\section*{Capillary pull-in of resist lines with softened sidewalls}

\subsection*{Problem}

Two identical, parallel resist lines of width $w$ and height $H$ are separated by a gap $s$. An aqueous developer has softened both sidewalls of each line to a depth $d$, and liquid fills the gap up to the tops of the lines. The model rests on four premises.

\begin{enumerate}
\item \emph{Geometry.} The lines are infinitely long and clamped to a rigid substrate at $z=0$. The coordinate $x$ runs across a line from its mid-plane towards the gap. Forces and energies are taken per unit length of line. Softening changes neither $w$ nor $s$.
\item \emph{Material.} The core $|x|<w/2-d$ has Young's modulus $E$ and the two skins have the modulus $E_s$, with $0<E_s<E$ and $0\le d\le w/2$. The three layers are bonded, isotropic, linearly elastic, uniform over the height and free of stress before loading. They share one Poisson ratio $\nu$.
\item \emph{Bending.} Each line bends as a thin plate: cross-sections stay plane and normal to the mid-plane, and slopes are small. The strain along the length of the line and the normal stress across its width are set to zero. Gravity and vertical loads are left out. The lines deflect as mirror images, each by $u(z)$ towards the gap, with tip deflection $\delta=u(H)$.
\item \emph{Load.} The liquid has surface tension $\gamma$ and wets the walls completely: the meniscus is a circular arc that is attached to the two inner top edges and is vertical there. The outer faces are dry and at ambient pressure. Liquid can leave the gap freely, so its pressure is set by the meniscus.
\end{enumerate}

The pull-in height $H_c$ is the greatest height at which the pair has an equilibrium with the gap open, $2\delta<s$. Its value for unsoftened lines is $H_0$.

\begin{itemize}
\item[(a)] Find the effective bending modulus of the three-layer section.
\item[(b)] Describe the deflection by a single mode. Find the equilibria, their stability and the pull-in height.
\item[(c)] Find $H_c/H_0$ and the greatest skin depth that lines of given height tolerate.
\item[(d)] Evaluate the results for $w=50$~nm, $s=50$~nm and $H=150$~nm. Use the assumed parameters of a model resist and liquid: $E=4$~GPa, $E_s=0.4$~GPa, $\nu=0.3$, $d=5$~nm and $\gamma=0.07$~N/m.
\item[(e)] Compare the one-mode model with a continuous line that has any symmetric modulus profile.
\item[(f)] Find how the dependence on the modulus changes when the meniscus leaves the edges at an angle to the vertical.
\end{itemize}

\subsection*{Solution}

\subsubsection*{(a) The three-layer section}

Let $Y(x)$ be the local Young's modulus, equal to $E$ in the core and to $E_s$ in the skins. A prime denotes the derivative of a function with respect to its argument. Plane sections give the vertical strain $\varepsilon=\varepsilon_0-xu''$, where $\varepsilon_0$ is the strain of the mid-plane. If $\sigma$ is the vertical stress, zero strain along the line requires a stress $\nu\sigma$ in that direction. Hooke's law then reads $Y\varepsilon=(1-\nu^2)\sigma$, or
\begin{equation}
\sigma=\frac{Y(x)}{1-\nu^2}\,\bigl(\varepsilon_0-xu''\bigr).
\end{equation}
With no vertical load, $\sigma$ integrates to zero over the width. Since $Y$ is even, the term in $xY$ drops out of this integral, and so $\varepsilon_0=0$. The elastic energy per unit area of wall is $\frac12\int\sigma\varepsilon\,dx=\frac12D(u'')^2$, with the bending stiffness
\begin{equation}\label{eq:D}
D=\frac{1}{1-\nu^2}\int_{-w/2}^{w/2}Y(x)\,x^2\,dx
=\frac{E_{\mathrm{eff}}\,w^3}{12(1-\nu^2)}.
\end{equation}
The second equality defines $E_{\mathrm{eff}}$ as the modulus of a homogeneous line with the same width and the same bending stiffness.

Let $c=1-2d/w$ be the fraction of the width occupied by the core. The profile $Y$ is the sum of a modulus $E_s$ over the full width $w$ and an excess $E-E_s$ over the central width $cw$. Hence
\begin{equation}
\int_{-w/2}^{w/2}Yx^2\,dx=E_s\frac{w^3}{12}+(E-E_s)\frac{(cw)^3}{12},
\end{equation}
and comparison with \eqref{eq:D} gives
\begin{equation}\label{eq:Eeff}
\boxed{E_{\mathrm{eff}}=E_s+(E-E_s)\Bigl(1-\frac{2d}{w}\Bigr)^3}
\end{equation}
The core enters with the weight $c^3$ and the skins with the weight $1-c^3$, because each fibre contributes to the energy in proportion to the square of its distance from the mid-plane.

\subsubsection*{(b) One bending mode}

The meniscus spans the top gap $s-2\delta$ and is vertical at both ends, so its radius is half of that gap. By the Young--Laplace law the pressure in the liquid lies below ambient by
\begin{equation}\label{eq:p}
p=\frac{2\gamma}{s-2\delta}.
\end{equation}
A liquid at rest without gravity has a uniform pressure. The load $p$ therefore acts over the whole height and pushes each line towards the gap.

Keep one degree of freedom, the tip deflection, by writing
\begin{equation}
u(z)=\delta\,f(\xi),\qquad \xi=z/H,
\end{equation}
with a fixed, non-negative shape that obeys $f(0)=f'(0)=0$ and $f(1)=1$. The shape enters through two pure numbers,
\begin{equation}
A=\int_0^1(f'')^2\,d\xi,\qquad B=\int_0^1f\,d\xi .
\end{equation}
The elastic energy of one line is $AD\delta^2/(2H^3)$. When $\delta$ grows by a small step, the pressure does work equal to $pHB$ times that step. Integrating this work with \eqref{eq:p} gives the potential
\begin{equation}
V(\delta)=\frac{AD}{2H^3}\,\delta^2+\gamma HB\,\ln\Bigl(1-\frac{2\delta}{s}\Bigr).
\end{equation}
Introduce the closed fraction of the gap, $q=2\delta/s$. Then $V=ADs^2v(q)/(4H^3)$, where
\begin{equation}\label{eq:v}
v(q)=\frac{q^2}{2}+\Lambda\ln(1-q),\qquad
\Lambda=\frac{4B}{A}\,\frac{\gamma H^4}{Ds^2}.
\end{equation}
All material and geometric parameters of $v$ are contained in the load parameter $\Lambda$.

Equilibrium requires $v'=q-\Lambda/(1-q)=0$, which is a quadratic equation:
\begin{equation}\label{eq:quad}
q(1-q)=\Lambda,\qquad q_\pm=\frac{1\pm\sqrt{1-4\Lambda}}{2}.
\end{equation}
At either root $\Lambda$ can be eliminated from the second derivative,
\begin{equation}
v''=1-\frac{\Lambda}{(1-q)^2}=\frac{1-2q}{1-q}.
\end{equation}
For $\Lambda<1/4$ the root $q_-<1/2$ is stable and the root $q_+>1/2$ is unstable. At $\Lambda=1/4$ the two merge at $q=1/2$. For $\Lambda>1/4$ the slope $v'$ is negative throughout $0\le q<1$, so the tips are driven into contact. Setting $\Lambda=1/4$ in \eqref{eq:v} gives the pull-in height,
\begin{equation}\label{eq:HAB}
H_c^4=\frac{A}{16B}\,\frac{Ds^2}{\gamma},\qquad
\Lambda=\frac14\Bigl(\frac{H}{H_c}\Bigr)^4 .
\end{equation}
At the threshold $\delta=s/4$ and $p=4\gamma/s$. Neither value contains a modulus: softening lowers the height at which this state is reached and leaves its tip deflection and pressure unchanged.

Now choose the quartic shape
\begin{equation}\label{eq:f}
f(\xi)=\frac{6\xi^2-4\xi^3+\xi^4}{3},\qquad f''=4(1-\xi)^2 .
\end{equation}
It has $A=16/5$ and $B=2/5$, so that $A/B=8$ and $\Lambda=\gamma H^4/(2Ds^2)$. With \eqref{eq:D} the pull-in height becomes
\begin{equation}\label{eq:Hc}
\boxed{H_c=\Bigl(\frac{Ds^2}{2\gamma}\Bigr)^{1/4}
=\Bigl[\frac{E_{\mathrm{eff}}\,w^3s^2}{24(1-\nu^2)\,\gamma}\Bigr]^{1/4}}
\end{equation}

\subsubsection*{(c) Loss of collapse resistance}

Write $r=E_s/E$ and $\eta=E_{\mathrm{eff}}/E$. In \eqref{eq:HAB} the quantities $A$, $B$, $s$ and $\gamma$ are the same for softened and unsoftened lines, while $D$ is multiplied by $\eta$. For every admissible shape $f$, therefore,
\begin{equation}\label{eq:ratio}
\boxed{\frac{H_c}{H_0}=\eta^{1/4}
=\Bigl[r+(1-r)\Bigl(1-\frac{2d}{w}\Bigr)^3\Bigr]^{1/4}}
\end{equation}
The derivative of $\eta$ with respect to the depth is $-6(1-r)c^2/w$, which is negative as long as a core remains. The ratio thus falls monotonically from $1$ at $d=0$ to $r^{1/4}$ at $d=w/2$. In the limit $r\to0$ it tends to $c^{3/4}$: the line then acts as a bare core of width $cw$, loaded by the meniscus of the unchanged gap.

In terms of the relative depth $a=d/w$,
\begin{equation}\label{eq:thin}
\eta=1-(1-r)(6a-12a^2+8a^3),\qquad
\frac{H_c}{H_0}=1-\frac32(1-r)\,a+O(a^2).
\end{equation}
The modulus averaged over the width is $\bar E=E_s+(E-E_s)c$, so $\bar E/E=1-2(1-r)a$. To first order in $a$, the bending modulus thus loses three times as much as this average. At any depth
\begin{equation}
\bar E-E_{\mathrm{eff}}=(E-E_s)\,c\,(1-c^2)\ge0,
\end{equation}
so using $\bar E$ in \eqref{eq:Hc} overestimates the pull-in height for $0<d<w/2$.

Lines of given height $H$ have an open equilibrium if $H\le H_c$, that is, if $\eta\ge\eta_*=(H/H_0)^4$. For $\eta_*>1$ they pull in even without softening. For $\eta_*\le r$ they have an open equilibrium at every skin depth. For $r<\eta_*\le1$, solving $\eta=\eta_*$ gives the greatest tolerable depth,
\begin{equation}\label{eq:dstar}
d_*=\frac{w}{2}\Bigl[1-\Bigl(\frac{\eta_*-r}{1-r}\Bigr)^{1/3}\Bigr].
\end{equation}

\subsubsection*{(d) Numbers}

All values below belong to the model with the assumed parameters. For unsoftened lines, \eqref{eq:Hc} with $E_{\mathrm{eff}}=E$ gives $H_0=169$~nm. At $H=150$~nm the load parameter is $\Lambda=0.155$, which is below $1/4$. The stable root of \eqref{eq:quad} is $q_-=0.191$, and each tip is deflected by $4.79$~nm. Pull-in would set in at a deflection of $12.5$~nm and a pressure deficit of $5.60$~MPa.

For the softened lines $r=0.10$ and $c=0.80$. The skins occupy $20$\,\% of the width but have a weight of $48.8$\,\% in the bending modulus. Equations \eqref{eq:Eeff} and \eqref{eq:ratio} give
\begin{equation}
E_{\mathrm{eff}}=2.24\ \mathrm{GPa},\qquad
\frac{H_c}{H_0}=0.865,\qquad
H_c=146\ \mathrm{nm}.
\end{equation}
A loss of $43.9$\,\% in bending stiffness costs $13.5$\,\% of the pull-in height. The load parameter rises to $\Lambda=0.276$, which exceeds $1/4$, so the softened pair collapses. The width-averaged modulus $\bar E=3.28$~GPa would give a limit of $161$~nm and would wrongly predict that the pair stands.

The table adds two further assumed depths and the two ends of the range. Its last two columns refer to $H=150$~nm.

\begin{center}
\begin{tabular}{cccccl}
\hline
$d$ (nm) & $\eta$ & $H_c/H_0$ & $H_c$ (nm) & $\Lambda$ & state\\
\hline
0 & 1 & 1 & 169 & 0.155 & stands\\
2 & 0.801 & 0.946 & 160 & 0.193 & stands\\
5 & 0.561 & 0.865 & 146 & 0.276 & pulls in\\
10 & 0.294 & 0.737 & 125 & 0.526 & pulls in\\
25 & 0.100 & 0.562 & 95.1 & 1.55 & pulls in\\
\hline
\end{tabular}
\end{center}

For this height $\eta_*=0.619$, and \eqref{eq:dstar} gives $d_*=4.19$~nm. This depth lies between those of the second and third rows, where the state changes.

The pull-in height drops below the line height $H=150$~nm at $d_*$, as the figure shows by plotting $H_c$ against the skin depth for $w=50$~nm, $s=50$~nm and $r=0.10$, with the other parameters as above. The curve computed with the width average $\bar E$ in place of $E_{\mathrm{eff}}$ agrees with it only at $d=0$ and $d=w/2$ and lies higher in between. It would put the greatest tolerable depth at $10.6$~nm instead of $4.19$~nm.

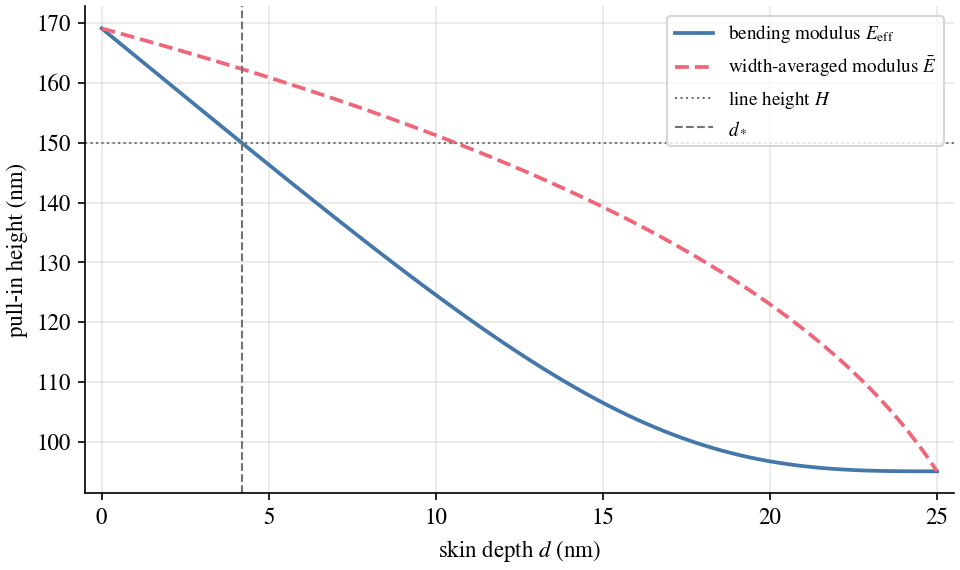

\subsubsection*{(e) Comparison with the continuous line}

Now leave $u(z)$ free and let $Y(x)$ be any positive, even profile that is independent of $z$. The derivation of \eqref{eq:D} holds unchanged for such a profile. Equating the variation of $\frac12\int D(u'')^2dz$ to the virtual work of the pressure gives
\begin{equation}\label{eq:beam}
Du''''=p,\qquad u(0)=u'(0)=0,\qquad u''(H)=u'''(H)=0 .
\end{equation}
The pressure depends on the tip deflection but is the same at every height. Two integrations from the free end give $Du''=p(H-z)^2/2$, and two more from the clamped end give
\begin{equation}\label{eq:u}
u(z)=\frac{p\,z^2(6H^2-4Hz+z^2)}{24D}=\frac{pH^4}{8D}\,f(z/H),
\end{equation}
where $f$ is the quartic \eqref{eq:f}. Every equilibrium of the continuous line is therefore a multiple of this one mode. Inserting \eqref{eq:p} into $\delta=pH^4/(8D)$ yields
\begin{equation}
q(1-q)=\frac{\gamma H^4}{2Ds^2},
\end{equation}
which is \eqref{eq:quad} with the same $\Lambda$. The one-mode model thus reproduces the equilibria and the pull-in height \eqref{eq:Hc} of the continuous line exactly. The exponent $1/4$ arises because the tip compliance under a uniform pressure is $H^4/(8D)$, while the critical deflection and pressure are independent of $H$ and $D$.

The shape enters the pull-in height \eqref{eq:HAB} through the quotient $A/B$, which cancels in the ratio \eqref{eq:ratio}. The parabola $f=\xi^2$ has $A=4$ and $B=1/3$, so $A/B=12$. By \eqref{eq:HAB} it overestimates both $H_0$ and $H_c$ by the factor $(3/2)^{1/4}=1.11$, and it gives $162$~nm for the softened lines.

The general statement follows by writing \eqref{eq:D} in terms of the depth $t=w/2-|x|$ below a sidewall, with $Y_t$ the modulus at that depth:
\begin{equation}\label{eq:gen}
\Bigl(\frac{H_c}{H_0}\Bigr)^4=\eta
=1-\frac{24}{w^3}\int_0^{w/2}\Bigl(1-\frac{Y_t}{E}\Bigr)\Bigl(\frac w2-t\Bigr)^2dt .
\end{equation}
For a sharp skin the first bracket equals $1-r$ up to $t=d$ and vanishes beyond, which returns \eqref{eq:thin}. For a graded skin, let the modulus rise linearly from $E_s$ at the surface to $E$ at the depth $2d$, with $d\le w/4$. This ramp has the same integrated modulus deficit, $(E-E_s)d$ per side, and \eqref{eq:gen} gives
\begin{equation}
\eta_{\mathrm{ramp}}=1-(1-r)(6a-16a^2+16a^3).
\end{equation}
The two profiles agree to first order in $a$, and the ramp is stiffer by $\eta_{\mathrm{ramp}}-\eta=4(1-r)a^2(1-2a)$. With the parameters of part (d), $\eta_{\mathrm{ramp}}=0.590$ and the pull-in height is $148$~nm. The cubic \eqref{eq:Eeff} is thus the value of the integral for sharp skins, whereas the fourth-root law holds for every symmetric profile.

\subsubsection*{(f) Inclined meniscus}

Change premise 4 so that the meniscus leaves each top edge at a fixed angle $\theta$ to the vertical, with $0\le\theta<\pi/2$. The pressure deficit becomes $p=2\gamma\cos\theta/(s-2\delta)$. In addition, the surface tension pulls each edge towards the gap with the horizontal force $F=\gamma\sin\theta$.

The last boundary condition in \eqref{eq:beam} becomes $Du'''(H)=-F$. This adds $Fz^2(3H-z)/(6D)$ to the deflection \eqref{eq:u}, and hence $FH^3/(3D)$ to $\delta$. The equilibrium condition is now
\begin{equation}
(q-q_F)(1-q)=\Lambda_\theta,\qquad
\Lambda_\theta=\frac{\gamma\cos\theta\,H^4}{2Ds^2},\qquad
q_F=\frac{2\gamma\sin\theta\,H^3}{3Ds}.
\end{equation}
An open equilibrium needs $q_F<q<1$, and on this interval the left side has the maximum $(1-q_F)^2/4$. The pull-in height $H_\theta$ is therefore fixed by
\begin{equation}\label{eq:theta}
2\sqrt{\Lambda_\theta}+q_F=1 .
\end{equation}
The left side increases monotonically from zero with $H$, so the root is unique. Softening still enters through $D$, and \eqref{eq:Eeff} is unchanged. If the pressure is taken as the sole load, $q_F$ is absent, and \eqref{eq:Hc} holds with $\gamma\cos\theta$ in place of $\gamma$.

With the edge force kept, the two terms of \eqref{eq:theta} scale as $H^2D^{-1/2}$ and $H^3D^{-1}$. Let $n$ be the logarithmic derivative of $H_\theta$ with respect to $E_{\mathrm{eff}}$. Differentiating \eqref{eq:theta} gives $(1-q_F)(2n-\frac12)+q_F(3n-1)=0$, so
\begin{equation}
n=\frac{1+q_F}{4+2q_F},
\end{equation}
with $q_F$ taken at the threshold. Since $0\le q_F<1$, the exponent obeys $1/4\le n<1/3$, and it equals $1/4$ when the edge force vanishes. Integration over $\ln E_{\mathrm{eff}}$ at fixed $\theta$ bounds the loss of height:
\begin{equation}\label{eq:bounds}
\eta^{1/3}\le\frac{H_\theta(\eta)}{H_\theta(1)}\le\eta^{1/4}.
\end{equation}

For numbers, put $X=H_\theta/H_0$, with $H_0$ the height found in part (d). Equation \eqref{eq:theta} becomes
\begin{equation}
X^2\sqrt{\frac{\cos\theta}{\eta}}+\frac{s\sin\theta}{3H_0}\,\frac{X^3}{\eta}=1 .
\end{equation}
For an assumed $\cos\theta=0.5$ its roots give $H_\theta=189$~nm without softening and $H_\theta=162$~nm with the skins of part (d). In the softened case $q_F=0.134$ and $n=0.266$. The ratio of the two heights is $0.858$, which lies between the bounds $\eta^{1/3}=0.825$ and $\eta^{1/4}=0.865$ of \eqref{eq:bounds}.